\section*{Premises}

Ions with a transverse thermal velocity strike a vertical wall although the sheath accelerates them parallel to it. I calculate this flux under four premises.

\begin{enumerate}
\item Singly charged ions of mass $m$ cross a planar, static, collisionless sheath whose prescribed potential falls monotonically by $V$. The $z$ axis points down into the wafer, $e$ is the elementary charge and $k$ is Boltzmann's constant.
\item At the sheath entrance $v_x$ and $v_y$ are independent Gaussian variables of zero mean and variance $kT_i/m$. They are independent of the entry energy $E_0$ of the motion along $z$. Distributions refer to ions counted as they cross a horizontal plane.
\item The sheath ends at the top of the mask, $z=0$. Below this plane the surfaces are uncharged and there is no field. Each ion flies straight and is removed at the first surface it meets.
\item Mask and oxide form one plane wall of fixed shape, infinitely long in $y$. The flux $\Gamma_0$ through $z=0$ is uniform, so it is also the flux on an open floor.
\end{enumerate}

I write $R$ for the flux per unit wall area divided by $\Gamma_0$. By a crossover I mean the parameter value at which the leading terms of two regimes are equal.

\section*{Dimensional analysis}

In a prescribed field every flux is proportional to $\Gamma_0$, which therefore cancels from $R$. The sheath conserves $v_x$ and $v_y$ and adds $eV$ to the energy of the motion along $z$, so its thickness and potential profile drop out too. I am left with $m$, $kT_i$, $eV$, $E_0$, the depth $z$, the distance $w$ to an opposite wall, and the tilt $\alpha$ of the wall from the vertical. Seven quantities with three independent dimensions give four groups:
\begin{equation}
\epsilon=\frac{kT_i}{eV},\qquad b=\frac{E_0}{eV},\qquad \alpha,\qquad \frac{z}{w}.
\end{equation}
No product of powers of an energy and a length has the dimension of a mass, so $m$ can enter none of them. Ions of different mass with the same $T_i$, $E_0$ and $V$ thus have the same $R$.

\section*{The unshadowed vertical wall}

I start with $\alpha=0$, no opposite wall and a single entry energy. Below the sheath all ions have $v_z=\sqrt{2E/m}$, where $E=eV+E_0$. The slope $s=v_x/v_z$, counted positive toward the wall, then has the density
\begin{equation}
p(s)=\frac{1}{\sigma}\,\phi\!\left(\frac{s}{\sigma}\right),\qquad
\phi(t)=\frac{\exp(-t^2/2)}{\sqrt{2\pi}},\qquad
\sigma=\sqrt{\frac{kT_i}{2E}}.
\end{equation}
Ions of slope $s>0$ that land on a wall strip of height $dz$ have crossed the plane $z=0$ in a strip of width $s\,dz$. Each slope therefore contributes to the wall flux with weight $s$, and the ratio for the vertical wall is
\begin{equation}\label{eq:Rv}
R_v=\int_0^\infty s\,p(s)\,ds=\frac{\sigma}{\sqrt{2\pi}}=\sqrt{\frac{kT_i}{4\pi E}}.
\end{equation}
For $E_0\to0$ this becomes
\begin{equation}\label{eq:R0}
R_0=\sqrt{\frac{\epsilon}{4\pi}}=\sqrt{\frac{kT_i}{4\pi eV}}.
\end{equation}
In this limit, halving the wall flux at fixed $\Gamma_0$ takes four times the voltage or a quarter of the temperature.

The ions that reach the wall have the slope density $s\,p(s)/R_v$ for $s>0$, whose first two moments give
\begin{equation}\label{eq:moments}
\langle s\rangle_{\rm wall}=\sqrt{\frac{\pi}{2}}\,\sigma,\qquad
\left\langle \tfrac12 mv_x^2\right\rangle_{\rm wall}=E\langle s^2\rangle_{\rm wall}=2\sigma^2E=kT_i .
\end{equation}
Raising $V$ makes the impacts rarer and more grazing, while the mean energy of the motion normal to the wall stays at $kT_i$.

\section*{Entry energy: small and large $b$}

Equation~\eqref{eq:Rv} reads $R_v=R_0(1+b)^{-1/2}$, and the binomial series gives both regimes:
\begin{equation}
R_v=
\begin{cases}
R_0\left[1-\dfrac{b}{2}+\dfrac{3b^2}{8}+O(b^3)\right], & b\ll1,\\[2ex]
\sqrt{\dfrac{kT_i}{4\pi E_0}}\left[1-\dfrac{1}{2b}+O(b^{-2})\right], & b\gg1.
\end{cases}
\end{equation}
The crossover is at $b=1$. The local voltage exponent, $\partial\ln R_v/\partial\ln V=-1/[2(1+b)]$, runs from $-1/2$ at high voltage through $-1/4$ at the crossover to zero at low voltage.

If the entry energies are spread, each energy group keeps its flux across the sheath, so $R=R_0\langle(1+b)^{-1/2}\rangle$. The function $(1+b)^{-1/2}$ is convex, lies above its tangent at $b=0$ and does not exceed one for $b\ge0$. With Jensen's inequality I obtain, for any distribution of finite mean $\bar b$,
\begin{equation}\label{eq:bound}
1-\frac{\bar b}{2}\le\frac{1}{\sqrt{1+\bar b}}\le\frac{R}{R_0}\le1 .
\end{equation}
Thus Eq.~\eqref{eq:R0} is an upper bound for the unshadowed vertical wall, and it is approached when $eV$ greatly exceeds the mean entry energy.

\section*{Temperature: small and large $\epsilon$}

With a single entry energy, $R_v$ is proportional to $\sqrt{\epsilon}$ at fixed $b$ for every $\epsilon$. A second regime appears when the motion along $z$ is thermal as well. For this section I let the entering ions form the downward half of an isotropic Maxwellian at $T_i$. Their flux is distributed in $\eta=E_0/kT_i$ as $\exp(-\eta)$, so that $\bar b=\epsilon$ and
\begin{equation}\label{eq:Rth}
R_{\rm th}=R_0\int_0^\infty\frac{\exp(-\eta)\,d\eta}{\sqrt{1+\epsilon\eta}}
=\frac12\exp\!\left(\frac1\epsilon\right)\operatorname{erfc}\!\left(\frac{1}{\sqrt\epsilon}\right).
\end{equation}
The closed form follows from the substitution $t^2=\eta+1/\epsilon$. For small $\epsilon$ I expand the root under the integral and use $\int_0^\infty\eta^n\exp(-\eta)\,d\eta=n!$. For large $\epsilon$ I expand the closed form in $\epsilon^{-1/2}$. The results are
\begin{equation}
R_{\rm th}=
\begin{cases}
R_0\left[1-\dfrac{\epsilon}{2}+\dfrac{3\epsilon^2}{4}+O(\epsilon^3)\right], & \epsilon\ll1,\\[2ex]
\dfrac12-\dfrac{1}{\sqrt{\pi\epsilon}}+\dfrac{1}{2\epsilon}+O(\epsilon^{-3/2}), & \epsilon\gg1.
\end{cases}
\end{equation}
The ratio saturates at $1/2$ because the downward half of a Maxwellian delivers the full one-way flux to the floor and half of it to a wall. Setting $R_0=1/2$ puts the crossover at $\epsilon=\pi$. For thermal entry, then, $eV\gg kT_i$ suffices for Eq.~\eqref{eq:R0}. For directed entry the condition is $eV\gg E_0$.

\section*{Wall tilt}

I return to a single entry energy and tilt the unshadowed wall by $|\alpha|<\pi/2$. Positive $\alpha$ is a taper that faces upward, and negative $\alpha$ is an overhang. The velocity component into the wall is $v_z(s\cos\alpha+\sin\alpha)$, and ions arrive when it is positive:
\begin{equation}\label{eq:tilt}
R_\alpha=\int_{-\tan\alpha}^\infty(s\cos\alpha+\sin\alpha)\,p(s)\,ds=\sigma\cos\alpha\;g(u).
\end{equation}
Here
\begin{equation}
u=\frac{\tan\alpha}{\sigma},\qquad g(u)=\phi(u)+u\,\Phi(u),\qquad \Phi(u)=\int_{-\infty}^u\phi(t)\,dt .
\end{equation}
The tilt is thus measured against the angular width of the beam. Since $g'=\Phi$ and $g''=\phi$, the expansion about the vertical is
\begin{equation}\label{eq:smalltilt}
R_\alpha=R_v\cos\alpha\left[1+\sqrt{\frac{\pi}{2}}\,u+\frac{u^2}{2}+O(u^4)\right].
\end{equation}
For large $|u|$ I use the identity $g(u)=u+g(-u)$ and, for $q\gg1$, expand the Gaussian factor in
\begin{equation}\label{eq:tail}
g(-q)=\phi(q)\int_0^\infty t\exp\!\left(-qt-\frac{t^2}{2}\right)dt
=\frac{\phi(q)}{q^2}\left[1-\frac{3}{q^2}+O(q^{-4})\right].
\end{equation}
This gives
\begin{equation}
R_\alpha\simeq
\begin{cases}
\sin\alpha+\sigma\cos\alpha\,\dfrac{\phi(u)}{u^2}, & u\gg1,\\[2ex]
\sigma\cos\alpha\,\dfrac{\phi(u)}{u^2}\left(1-\dfrac{3}{u^2}\right), & u\ll-1.
\end{cases}
\end{equation}
A strongly tapered wall receives the projected flux $\Gamma_0\sin\alpha$, which is independent of temperature and voltage. Under an overhang the flux falls off with a Gaussian factor in $u$. The thermal term $R_v\cos\alpha$ and the projected term $\sin\alpha$ cross at $\tan\alpha=R_v$, so the flux ratio itself is the slope of taper at which projection takes over.

\section*{Depth in a trench}

Now I set $\alpha=0$ and add an opposite wall at distance $w$. An ion that hits the first wall at depth $z$ crossed the mask plane at a distance $sz$ from it, and this point must lie in the opening. The integral in Eq.~\eqref{eq:Rv} is therefore cut off at $s=w/z$:
\begin{equation}\label{eq:Rz}
R_z=\int_0^{w/z}s\,p(s)\,ds=R_v\left[1-\exp\!\left(-\frac{1}{2a^2}\right)\right],\qquad a=\frac{\sigma z}{w}.
\end{equation}
For $a\ll1$ the relative loss $\exp[-1/(2a^2)]$ vanishes faster than any power of $a$, so the unshadowed value holds at the mask edge with no power-law correction. For $a\gg1$ the exponential series gives
\begin{equation}\label{eq:deep}
R_z=\frac{R_v}{2a^2}\left[1-\frac{1}{4a^2}+O(a^{-4})\right],
\end{equation}
and the crossover is at $a=1/\sqrt2$.

The leading term of Eq.~\eqref{eq:deep} is proportional to $1/\sigma$, so deep in the trench a narrower beam raises the wall flux. To find where the trend reverses I fix $z/w$, which makes $R_z$ proportional to $a[1-\exp(-\xi)]$ with $\xi=1/(2a^2)$. The derivative with respect to $a$ vanishes at the positive root of
\begin{equation}
\exp\xi=1+2\xi ,
\end{equation}
which is $\xi=1.26$, or $a_*=0.631$. At fixed $\Gamma_0$, a small rise in voltage lowers the wall flux where $a<a_*$ and raises it where $a>a_*$.

The floor is shadowed too. Ions of slope $s$, entering uniformly across the opening, reach depth $z$ with probability $1-|s|z/w$ when this is positive, and otherwise not at all. The mean flux on a floor at that depth, divided by $\Gamma_0$, is
\begin{equation}\label{eq:F}
F=2\int_0^{1/a}(1-at)\,\phi(t)\,dt
=\operatorname{erf}\!\left(\frac{1}{\sqrt2\,a}\right)-\sqrt{\frac2\pi}\,a\left[1-\exp\!\left(-\frac{1}{2a^2}\right)\right].
\end{equation}
Differentiation gives $w\,dF/dz=-2R_z$, so the two walls collect what the floor loses. For small $a$ I extend the integral to infinity, which leaves the remainder $2a\,g(-1/a)$, and apply Eq.~\eqref{eq:tail}. For large $a$ I expand $\phi$ under the integral. Then
\begin{equation}
F\simeq
\begin{cases}
1-\sqrt{\dfrac2\pi}\,a+2a^3\phi(1/a), & a\ll1,\\[2ex]
\dfrac{1}{\sqrt{2\pi}\,a}\left(1-\dfrac{1}{12a^2}\right), & a\gg1,
\end{cases}
\end{equation}
with the crossover at $a=1/\sqrt{2\pi}$. The floor loses flux at first order in $a$, while the loss at the wall is exponentially small.

The ratio of the wall flux at the foot of the trench to the mean flux on its own floor is $Q=R_z/F$. Dividing the expansions, I find
\begin{equation}
Q=
\begin{cases}
R_v\left[1+\sqrt{\dfrac2\pi}\,a+O(a^2)\right], & a\ll1,\\[2ex]
\dfrac{w}{2z}\left[1-\dfrac{1}{6a^2}+O(a^{-4})\right], & a\gg1.
\end{cases}
\end{equation}
The leading terms cross at $a=\sqrt{\pi/2}$, and in the deep limit the ratio is set by geometry, with temperature and voltage absent from the leading term. Between the regimes $Q$ passes through a maximum in depth, which I locate numerically at $a=0.473$, where $Q/R_v=1.42$.

\section*{Numbers for CF$_3^+$ at an SiO$_2$ trench edge}

I take $m=69$~amu and $V=1000$~V, a sheath energy of $1$~keV. As assumed parameters I use $kT_i=0.2$~eV, $E_0=2$~eV and $\Gamma_0=100$~nm$^{-2}$\,s$^{-1}$. The results belong to this model, in which the oxide enters as an uncharged absorbing boundary.

The groups are $\epsilon=2.00 \times 10^{-4}$ and $b=0.00200$. The vertical speed is $5.29 \times 10^{4}$~m/s and the root-mean-square value of $v_x$ is $529$~m/s, giving $\sigma=0.00999$. Equations~\eqref{eq:R0} and~\eqref{eq:Rv} yield
\begin{equation}
R_0=0.3989\,\%,\qquad R_v=0.3985\,\%.
\end{equation}
The entry energy lowers the ratio by $0.10\,\%$ of its value, within the bound~\eqref{eq:bound}. Thermal entry, Eq.~\eqref{eq:Rth}, would lower it by $0.010\,\%$ of its value.

In an exposure of $\tau=60$~s the open floor receives $\Gamma_0\tau=6000$ ions per nm$^2$. The lateral dose at the mask edge is
\begin{equation}
D=\Gamma_0\tau R_v=23.9\ \text{ions per nm}^2 .
\end{equation}
By Eq.~\eqref{eq:moments} these ions arrive with a mean slope of $0.0125$ and a mean energy of $0.2$~eV in the motion normal to the wall.

The crossovers fall at the following values, with the other parameters held fixed.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Crossover & In this setting\\
\hline
$R_v$, directed entry & $b=1$ & $V=2$ V\\
$R_{\rm th}$, thermal entry & $\epsilon=\pi$ & $V=0.0637$ V\\
$R_\alpha$, taper & $\tan\alpha=R_v$ & $\alpha=0.228$ degrees\\
$F$, mean floor flux & $a=1/\sqrt{2\pi}$ & $z/w=39.9$\\
$R_z$, wall flux & $a=1/\sqrt2$ & $z/w=70.8$\\
$Q$, local ratio & $a=\sqrt{\pi/2}$ & $z/w=125$\\
\hline
\end{tabular}
\end{center}

The voltage trend of the wall flux reverses at $z/w=63.1$. Equations~\eqref{eq:Rz} and~\eqref{eq:F} give the passage from the shallow to the deep regime.

The plot below shows $R_z/R_v$, $F$ and $Q/R_v$ against $z/w$ for vertical walls at fixed $\sigma=0.00999$, with the crossovers of the floor flux at $z/w=39.9$ and of the wall flux at $z/w=70.8$ marked. The floor loses flux while the wall still receives its unshadowed value, so $Q/R_v$ first rises, reaching $1.42$ at $z/w=47.4$. Deep in the trench the wall flux falls as $(w/z)^2$ and the floor flux only as $w/z$, so their ratio declines.

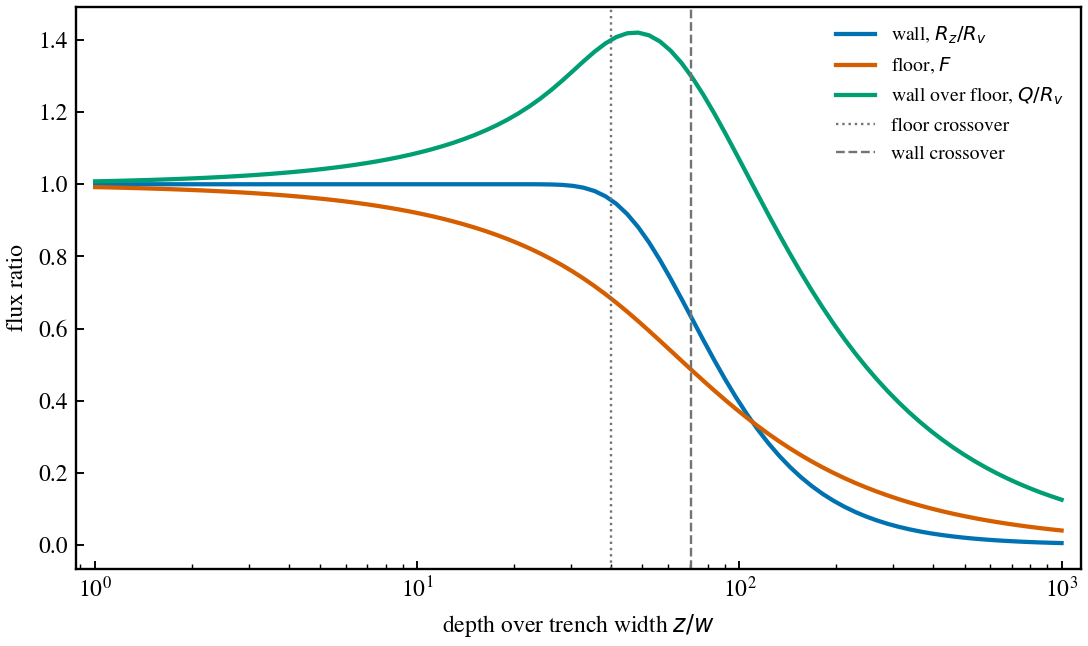

\begin{center}
\begin{tabular}{ccccc}
\hline
$z/w$ & $a$ & $R_z/R_v$ & $F$ & $Q/R_v$\\
\hline
$10$ & $0.0999$ & $1$ & $0.920$ & $1.09$\\
$50$ & $0.500$ & $0.865$ & $0.610$ & $1.42$\\
$200$ & $2.00$ & $0.118$ & $0.196$ & $0.602$\\
\hline
\end{tabular}
\end{center}

Finally I ask how far each parameter can move, one at a time, before its correction to the wall flux reaches a fraction $\delta=1\,\%$. The entry correction stays below $\delta$ for $b<(1-\delta)^{-2}-1$, that is, for $V>98.5$~V. Shadowing stays below $\delta$ for $a<[2\ln(1/\delta)]^{-1/2}$, that is, for $z/w<33.0$. To first order in Eq.~\eqref{eq:smalltilt}, the tilt must satisfy $|\alpha|<\sqrt{2/\pi}\,\sigma\delta$, which is $0.0046$ degrees.

At the mask edge in this setting the first two conditions are met, and the wall angle is the one that remains. By Eq.~\eqref{eq:tilt}, a taper of $1^\circ$ multiplies the lateral dose by $4.42$, and an overhang of the same angle reduces it to $4.08\,\%$ of the dose on the vertical wall.